\section*{Worst-case overpolish of a tungsten overburden over contact plugs}

\textbf{Question (20 marks).} A tungsten overburden of mean thickness $T=$ 300~nm covers contact plugs. Its local thickness lies between $T(1-a)$ and $T(1+a)$. The local removal rate lies between $R(1-b)$ and $R(1+b)$ and is constant in time until a polishing condition is changed. The model takes an assumed mean rate $R=$ 4~nm/s and the assumed fractional half-ranges $a=$ 0.05 and $b=$ 0.1. A site clears when its overburden thickness reaches zero.

Find the longest time for which a cleared site can wait for the last site to clear. Then predict, first by reasoning and then by calculation, how this wait responds to each of the following changes, made one at a time from the original process:
\begin{itemize}
\item[(A)] the polishing pressure is raised by a factor $f=$ 1.25;
\item[(B)] after $t_1=$ 50~s the mean rate is lowered to an assumed value $R_2=$ 2~nm/s;
\item[(C)] either $a$ or $b$ is raised by $d=$ 0.05;
\item[(D)] the thickness and rate maps are matched, so that the thickest sites polish fastest.
\end{itemize}

\subsection*{Original process (5 marks)}

Let a site have thickness $T(1+\alpha)$ and rate $R(1+\beta)$, with $|\alpha|\le a<1$ and $|\beta|\le b<1$. It clears at
\begin{equation}
t=\frac{T}{R}\,\frac{1+\alpha}{1+\beta}.
\label{eq:site}
\end{equation}
This time rises with $\alpha$ and falls with $\beta$. The earliest possible site is therefore thin and fast, and the latest is thick and slow:
\begin{equation}
t_{\rm first}=\frac{T}{R}\,\frac{1-a}{1+b},\qquad
t_{\rm last}=\frac{T}{R}\,\frac{1+a}{1-b}.
\label{eq:ends}
\end{equation}
The worst case assumes that both kinds of site are present. Over the common denominator $1-b^2$, the numerator of the difference is $(1+a)(1+b)-(1-a)(1-b)=2(a+b)$, so the wait is
\begin{equation}
\Delta t=t_{\rm last}-t_{\rm first}=\frac{T}{R}\,\frac{2(a+b)}{1-b^2}.
\label{eq:wait}
\end{equation}
The first site clears at 64.8~s and the last at 87.5~s, which gives $\Delta t=$ 22.7~s.

The overpolish can also be stated as a depth $h$, defined as the thickness of tungsten that the rate at the first site would remove during the wait:
\begin{equation}
h=R(1+b)\,\Delta t=\frac{2T(a+b)}{1-b}.
\label{eq:depth}
\end{equation}
Its value is 100~nm. The mean rate has cancelled from $h$, a fact that parts A and B use.

\subsection*{A. Higher pressure (3 marks)}

\textbf{Reasoning.} Take Preston's law, in which the rate is proportional to pressure times relative speed, with the coefficient and the speed held fixed. Every local rate then rises by the same factor, while $a$ and $b$ stay as they were. All clearing times shrink together, so the wait becomes shorter. The first site, however, polishes faster during that shorter wait, so the depth $h$ does not change.

\textbf{Calculation.} Replacing $R$ by $fR$ in \eqref{eq:wait} gives
\begin{equation}
\Delta t_A=\frac{\Delta t}{f}.
\end{equation}
The wait falls to 18.2~s, a reduction of 20 percent. The depth remains 100~nm.

\subsection*{B. Slower finishing step (4 marks)}

\textbf{Reasoning.} The switch comes before any site has cleared, since $t_1<t_{\rm first}$. Let each site keep its own $\beta$ in the second step. The differences between clearing times are then all played out at the lower rate, so the wait becomes longer. The depth $h$ again stays the same, because the slower rate acts for a proportionally longer time.

\textbf{Calculation.} A site that would have cleared at time $t$ in the original process has thickness $R(1+\beta)(t-t_1)$ left at the switch. Removing it at the rate $R_2(1+\beta)$ gives the new clearing time
\begin{equation}
t'=t_1+\frac{R}{R_2}\,(t-t_1).
\end{equation}
On subtracting the first clearing time from the last, $t_1$ cancels:
\begin{equation}
\Delta t_B=\frac{R}{R_2}\,\Delta t.
\end{equation}
The wait rises to 45.5~s. Any other switching time before $t_{\rm first}$ gives the same wait.

\subsection*{C. More nonuniformity in thickness or in rate (4 marks)}

\textbf{Reasoning.} Both changes raise the sum $a+b$ by the same amount, so both lengthen the wait. Raising $b$ also reduces the denominator $1-b^2$, whereas raising $a$ leaves it alone. The rate nonuniformity therefore has the larger effect.

\textbf{Calculation.} With $b+d<1$ and $a+d<1$,
\begin{equation}
\Delta t_{C,a}=\frac{T}{R}\,\frac{2(a+b+d)}{1-b^2},\qquad
\Delta t_{C,b}=\frac{T}{R}\,\frac{2(a+b+d)}{1-(b+d)^2}.
\end{equation}
Raising $a$ gives 30.3~s, and raising $b$ gives 30.7~s. The increases are 33.3 and 35.0 percent. In depth the contrast is greater: \eqref{eq:depth} gives 133~nm for the change in $a$ and 141~nm for the change in $b$.

\subsection*{D. Matched maps (4 marks)}

\textbf{Reasoning.} A thick site now has a high rate, so its two deviations act against each other. The wait must fall, with the sum $a+b$ replaced by a difference. Since $b>a$, the rate deviation outweighs the thickness deviation, and the thick sites clear first.

\textbf{Calculation.} Let one parameter $s$, which covers the range from $-1$ to $1$, set both deviations: $\alpha=as$ and $\beta=bs$. Then \eqref{eq:site} gives
\begin{equation}
t(s)=\frac{T}{R}\,\frac{1+as}{1+bs},\qquad
\frac{dt}{ds}=\frac{T}{R}\,\frac{a-b}{(1+bs)^2}.
\end{equation}
The derivative keeps one sign, so the extreme times lie at $s=\pm1$, and
\begin{equation}
\Delta t_D=|t(1)-t(-1)|=\frac{T}{R}\,\frac{2|a-b|}{1-b^2}.
\label{eq:matched}
\end{equation}
The wait falls to 7.58~s. The thick, fast sites clear at 71.6~s and the thin, slow sites at 79.2~s. The first site has the rate $R(1+b)$, so the depth is $h_D=R(1+b)\Delta t_D=$ 33.3~nm.

Equation \eqref{eq:matched} also reverses one response found in part C. While $a<b$, raising $a$ shortens the wait, and at $a=b$ all sites clear together at $T/R=$ 75~s.

With matched maps the wait falls to zero at $a=b$ and then rises again, whereas the original worst-case wait rises throughout. Both waits are plotted against $a$, with $b=$ 0.1, $T=$ 300~nm and $R=$ 4~nm/s held fixed.

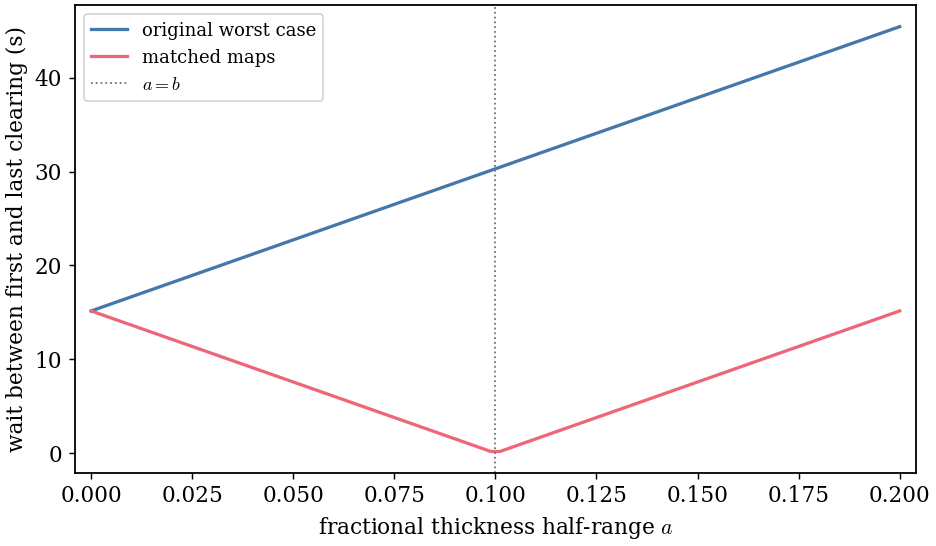

\subsection*{Summary of responses}

\begin{center}
\begin{tabular}{lccc}
\hline
Process & Wait (s) & Depth $h$ (nm) & Change in wait \\
\hline
Original & 22.7 & 100 & --- \\
A: higher pressure & 18.2 & 100 & shorter \\
B: slower finish & 45.5 & 100 & longer \\
C: $a$ raised & 30.3 & 133 & longer \\
C: $b$ raised & 30.7 & 141 & longer \\
D: matched maps & 7.58 & 33.3 & shorter \\
\hline
\end{tabular}
\end{center}

Changing the mean rate alters the wait but leaves the depth fixed. Matching the maps lowers both.